Read panel (a) from the grey squares upwards. Each curve fixes a wave number $q$, in units of the Fermi wave number $k_F$, for a uniform electron gas with silicon's valence density. Its square marks the highest energy of a single electron-hole pair.

The quantity to watch is $1-\varepsilon$: the fraction of the driving potential that the electrons' own density wave regenerates. A plasmon sustains itself where this fraction is 1, so at $\varepsilon=0$. Follow a dotted line from such a point into panel (b) to find its place on the plasmon branch.

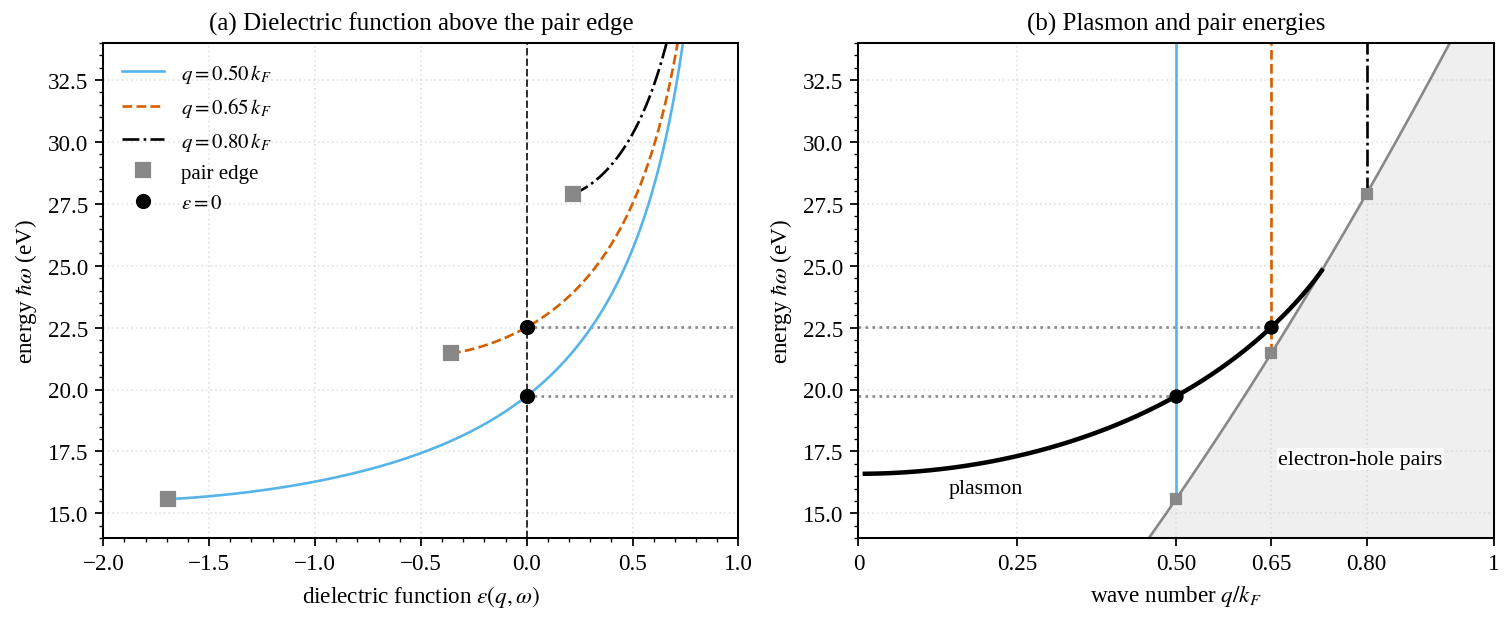

Now take the dash-dotted curve. Its square sits near $\varepsilon=0.2$, so only about 80% of the potential is regenerated. Going up in energy moves $\varepsilon$ closer to 1 and weakens the feedback further. No undamped plasmon can exist at this $q$.

To estimate where the branch ends, interpolate between the last two squares, at $\varepsilon\approx-0.35$ and $0.2$:

$$\frac{q}{k_F}\approx0.65+0.15\times\frac{0.35}{0.55}\approx0.75.$$

Compare this with the tip of the thick curve in (b). The tip comes slightly earlier because the squares' $\varepsilon$ rises ever more slowly with $q$, so a straight line crosses zero too late.

Beyond the tip, shorter waves have too little Coulomb feedback, within this random-phase calculation, to oscillate above the pairs.